\section*{Model and conventions}

Two electrons of opposite spin occupy a periodic tetragonal cell with edges $a,a,c$, aspect ratio $\gamma=c/a$ and volume $\Omega=\gamma a^3$. Three parameters fix a plane-wave calculation of their energy: the size $a$, the shape $\gamma$ and the basis cutoff. The worked case is $\gamma=2$.

Lengths are in bohr ($a_0$) and energies in hartree ($E_h$). The same equations describe a model semiconductor with one isotropic parabolic band of mass $\mu m_e$ and constant relative permittivity $\epsilon$, if the units become $\epsilon a_0/\mu$ and $\mu E_h/\epsilon^2$. For the assumed values $\mu=0.2$ and $\epsilon=10$, these are 2.65 nm and 54.4 meV.

At zero total momentum the singlet spatial wave function depends on the separation $\mathbf r=\mathbf r_1-\mathbf r_2$, with Hamiltonian
\begin{equation}
H=-\nabla^2+v(\mathbf r),\qquad
v=\frac{4\pi}{\Omega}\sum_{\mathbf q\ne0}\frac{e^{i\mathbf q\cdot\mathbf r}}{q^2},\qquad
\mathbf q=\frac{2\pi}{a}\boldsymbol\nu .
\end{equation}
Here $\boldsymbol\nu=(n_1,n_2,n_3/\gamma)$ with integers $n_i$. A uniform background cancels the $\mathbf q=0$ term, and the constant interaction of each electron with its own images is omitted. The unperturbed Hamiltonian is the kinetic energy, so the energy denominators contain no exchange terms.

\section*{Second order and dimensional analysis}

In the reference state both electrons have $\mathbf k=0$. The first-order energy vanishes because $v$ averages to zero. The interaction scatters the pair into $(\mathbf q,-\mathbf q)$ with matrix element $4\pi/(\Omega q^2)$ at a kinetic cost $q^2$. The first-order amplitude and second-order energy are therefore
\begin{equation}\label{eq:e2}
t(\mathbf q)=-\frac{4\pi}{\Omega q^4},\qquad
E_2=-\frac{16\pi^2}{\Omega^2}\sum_{\mathbf q\ne0}\frac1{q^6}
=-\frac{1}{4\pi^4\gamma^2}\sum_{\boldsymbol\nu\ne0}\frac1{\nu^6}.
\end{equation}
The correction $\psi_1=\sum_{\mathbf q\ne0}t(\mathbf q)e^{i\mathbf q\cdot\mathbf r}$ to the reference $\psi_0=1$ obeys $\nabla^2\psi_1=v$. Since $v\to1/r$ at short range, $\psi_1$ contains the term $r/2$: the $q^{-4}$ amplitude encodes the electron cusp.

Measuring $\mathbf r$ in units of $a$ gives $H=a^{-2}(\tilde T+a\tilde V)$, where $\tilde T$ and $\tilde V$ do not depend on $a$. The size is thus the coupling constant, and the energy of order $\ell$ scales as $a^{\ell-2}$. In particular, $E_2$ depends on the shape of the cell but not on its size.

\section*{Shape: long and flat cells}

Write $m^2=n_1^2+n_2^2$, and let a prime denote a sum over $(n_1,n_2)\ne(0,0)$. We use the square-lattice identity $\sum' m^{-2s}=4\zeta(s)\beta(s)$, with Riemann's $\zeta$, Dirichlet's $\beta$ and $\beta(3)=\pi^3/32$. Poisson summation requires two transforms,
\begin{equation}
\int\frac{e^{ipx}\,dx}{(x^2+m^2)^3}=\frac{\pi(3+3pm+p^2m^2)}{8m^5}e^{-pm},\qquad
\int\frac{e^{i\mathbf p\cdot\mathbf x}\,d^2x}{(x^2+h^2)^3}=\frac{\pi p^2}{4h^2}K_2(ph),
\end{equation}
where $p,h>0$ and $K_2$ is a modified Bessel function. The second tends to $\pi/(2h^4)$ as $p\to0$.

For a long cell, separate the axial vectors ($m=0$), which contribute $2\zeta(6)\gamma^6$ to the lattice sum. Poisson summation of the rest over $n_3$ gives, with $z=2\pi\gamma jm$,
\begin{equation}\label{eq:long}
-E_2=\frac{\pi^2\gamma^4}{1890}+\frac{3\zeta(5/2)\beta(5/2)}{8\pi^3\gamma}
+\frac1{16\pi^3\gamma}{\sum}'\sum_{j\ge1}\frac{3+3z+z^2}{m^5}e^{-z}.
\end{equation}
For a flat cell, separate the plane $n_3=0$ and Poisson-sum the other planes over $n_1,n_2$:
\begin{equation}\label{eq:flat}
-E_2=\frac{\zeta(3)}{32\pi\gamma^2}+\frac{\pi\gamma^2}{360}
+\frac1{2\pi}{\sum}'\sum_{j\ge1}\frac{m^2}{j^2}K_2\!\left(\frac{2\pi jm}{\gamma}\right).
\end{equation}
Both forms hold for every $\gamma>0$. For $\gamma\gg1$, Eq.~\eqref{eq:long} grows as $\gamma^4$, with a $1/\gamma$ correction and an exponentially small remainder. For $\gamma\ll1$, Eq.~\eqref{eq:flat} grows as $\gamma^{-2}$, with a $\gamma^2$ correction and again an exponentially small remainder. The two leading terms cross at
\begin{equation}
\gamma_\times=\left[\frac{945\,\zeta(3)}{16\pi^3}\right]^{1/6}=1.15.
\end{equation}

The cube has $E_2=-0.02156$ hartree. There the derivative of $\gamma^{-2}\sum\nu^{-6}$ is $-2\sum\nu^{-6}+6\sum n_3^2\nu^{-8}$, which vanishes by cubic symmetry. A small tetragonal strain therefore leaves $E_2$ unchanged to first order.

The plot below shows $-E_2$ from Eq.~\eqref{eq:long} against the aspect ratio, for any size $a$, together with the leading terms for long and flat cells. The magnitude is smallest for the cube and approaches the $\gamma^{-2}$ law on the flat side and the $\gamma^4$ law on the long side. At their crossing, $\gamma_\times=1.15$, each leading term supplies less than half of the full result.

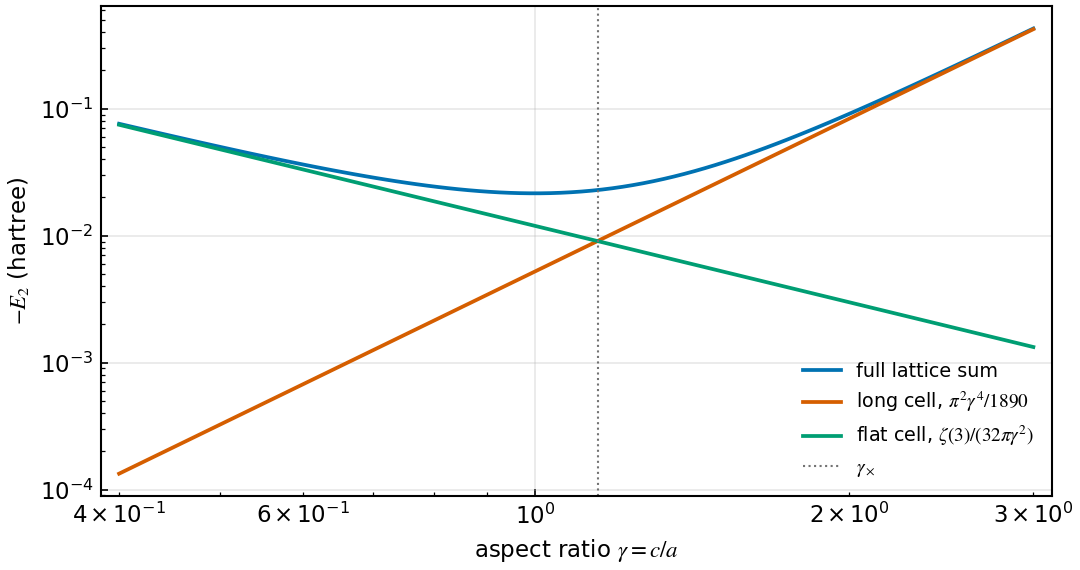

The cell with $\gamma=2$ lies on the long side of the crossover. The three terms of Eq.~\eqref{eq:long} are 83.552, 7.695 and 0.003 millihartree, giving
\begin{equation}
E_2=-0.09125\ \text{hartree}.
\end{equation}
This is 4.23 times the cubic value, and corresponds to $-4.97$ meV in the model semiconductor.

\section*{Cutoff: large and small bases}

Keep the plane waves with $\nu\le\nu_c$, that is, $q\le q_c=2\pi\nu_c/a$. Let $M$ be their number, including $\mathbf q=0$. The missing energy is $\Delta E=E_2-E_2(M)$, where $E_2(M)$ is the truncated sum.

The number of lattice points within radius $\nu$ is $4\pi\gamma\nu^3/3+P(\nu)$. The remainder $P$ comes from lattice cells cut by the sphere, so $P=O(\nu^2)$ at fixed $\gamma$. With $M_0=4\pi\gamma\nu_c^3/3$, summation by parts gives
\begin{equation}
\Delta E=-\frac{4}{9\pi^2M_0^2}\left[M_0-P(\nu_c)+6\nu_c^6\int_{\nu_c}^\infty\frac{P(\nu)}{\nu^7}\,d\nu\right].
\end{equation}
The terms in $P$ are the correction, of relative order $M^{-1/3}$ at most. Because $M=M_0+P(\nu_c)$, using the actual count $M$ absorbs the boundary term to first order in $P$. For a large basis,
\begin{equation}\label{eq:tail}
\Delta E\simeq-\frac{4}{9\pi^2M}\simeq-\frac{1}{3\pi^3\gamma\nu_c^3}=-\frac{8}{3\Omega q_c^3}.
\end{equation}
The coefficient of $1/M$ is independent of both size and shape. In terms of the cutoff energy $E_{\rm cut}=q_c^2/2$, the error scales as $\Omega^{-1}E_{\rm cut}^{-3/2}$.

Small bases follow other laws. Below $\nu_c=\min(1,1/\gamma)$ the basis holds just the reference, and $\Delta E=E_2$. In a long cell with $1/\gamma\ll\nu_c<1$, the basis consists of axial waves with $|n_3|\le(M-1)/2$. The midpoint Euler--Maclaurin formula gives the missing axial part:
\begin{equation}
\Delta E_{\rm axis}=-\frac{\gamma^4}{2\pi^4}\sum_{n>M/2}\frac1{n^6}
=-\frac{16\gamma^4}{5\pi^4M^5}\left(1-\frac5{M^2}+\dots\right).
\end{equation}
The off-axis part is missed entirely until $\nu_c=1$, where $M\approx2\gamma$.

In a flat cell with $1\ll\nu_c<1/\gamma$, the basis is planar and $M\simeq\pi\nu_c^2$. Integrating over the rest of that plane gives $\Delta E_{\rm plane}\simeq-1/(8\pi\gamma^2M^2)$, with a counting correction of relative order $M^{-1/2}$ at most. The other planes enter at $\nu_c=1/\gamma$, where $M\approx\pi/\gamma^2$.

In both cases the crossover to Eq.~\eqref{eq:tail} lies where the cutoff wavelength $2\pi/q_c$ equals the shortest cell edge. For $\gamma=2$ this is $\nu_c=1$, and direct summation gives the following errors in millihartree.

\begin{center}
\begin{tabular}{ccccc}
$\nu_c$ & $M$ & $\Delta E$ & $-4/(9\pi^2M)$ & ratio\\
\hline
$1/2$ & 3 & $-9.1226$ & $-15.0105$ & 0.608\\
1 & 9 & $-5.2728$ & $-5.0035$ & 1.054\\
2 & 61 & $-0.7192$ & $-0.7382$ & 0.974\\
4 & 513 & $-0.0874$ & $-0.0878$ & 0.995
\end{tabular}
\end{center}

Eliminating the $1/M$ term between two bases $M_1$ and $M_2$ gives
\begin{equation}
E_2\simeq\frac{M_2E_2(M_2)-M_1E_2(M_1)}{M_2-M_1}.
\end{equation}
Applied to the last two rows, this extrapolation reduces the error magnitude from 0.0874 to 0.0021 millihartree.

\section*{Size: weak scattering and localization}

For small $a$, the leading correction to $E_2$ is the third-order energy, the expectation value of $v$ in $\psi_1$:
\begin{equation}
E_3=\frac{a}{16\pi^7\gamma^3}\sum_{\boldsymbol\nu\ne\boldsymbol\nu'}
\frac{1}{\nu^4\,|\boldsymbol\nu-\boldsymbol\nu'|^2\,\nu'^4}>0,
\end{equation}
with both vectors nonzero. Take $\gamma=2$ and the 45 plane waves with $|n_1|,|n_2|\le1$ and $|n_3|\le2$. In this basis $E_2=-0.0902$ and $E_3=0.00406\,a$. Their magnitudes are equal at $a_3=22$ bohr, or 59 nm in the model semiconductor. Identifying $E_2$ with the ground-state energy in this basis requires $a\ll a_3$.

For large $a$ the potential dominates, and the separation settles at the minimum of $v$. Inserting $q^{-2}=\int_0^\infty e^{-sq^2}ds$ turns $v$ into an integral over a product of three periodic heat kernels, minus a constant in the integrand. Each kernel is positive and smallest at half a period, so the minimum lies at $(a/2,a/2,c/2)$.

Summing over $n_3$ with $\sum_n(-1)^n/(n^2+u^2)=\pi/(u\sinh\pi u)$ gives the potential in the midplane:
\begin{equation}\label{eq:mid}
v(x,y,c/2)=\frac1a\left[-\frac{\pi\gamma}{6}
+{\sum}'\frac{\cos[2\pi(n_1x+n_2y)/a]}{m\sinh\pi\gamma m}\right].
\end{equation}
Write the minimum as $-w/a$ and its curvatures as $\kappa_\perp/a^3$ along $x$ and $y$, and $\kappa_\parallel/a^3$ along the axis. Differentiating Eq.~\eqref{eq:mid}, and using Poisson's equation $\nabla^2v=4\pi/\Omega$ away from the charges, gives
\begin{equation}
\kappa_\perp=-2\pi^2{\sum}'\frac{(-1)^{n_1+n_2}m}{\sinh\pi\gamma m},\qquad
\kappa_\parallel=\frac{4\pi}{\gamma}-2\kappa_\perp .
\end{equation}
With reduced mass $1/2$, each direction adds a zero-point energy $\sqrt{\kappa/2}\,a^{-3/2}$, so the ground-state energy is
\begin{equation}\label{eq:large}
E\simeq-\frac wa+\frac{\sqrt{2\kappa_\perp}+\sqrt{\kappa_\parallel/2}}{a^{3/2}}.
\end{equation}
For $\gamma=2$, $w=1.06$, $\kappa_\perp=0.263$ and $\kappa_\parallel=5.76$, and the second numerator is 2.42.

The harmonic expansion requires the transverse zero-point energy to lie well below the barrier $b/a$, the rise of $v$ from its minimum to $(0,a/2,c/2)$. Equation~\eqref{eq:mid} gives $b=0.0134$. The two energies are equal at $a_{\rm loc}=\kappa_\perp/(2b^2)=736$ bohr, or 1947 nm in the model semiconductor. The passage from the constant energy of Eq.~\eqref{eq:e2} to the $1/a$ decay of Eq.~\eqref{eq:large} thus involves two scales: weak scattering needs $a\ll a_3$, and localization in all three directions needs $a\gg a_{\rm loc}$.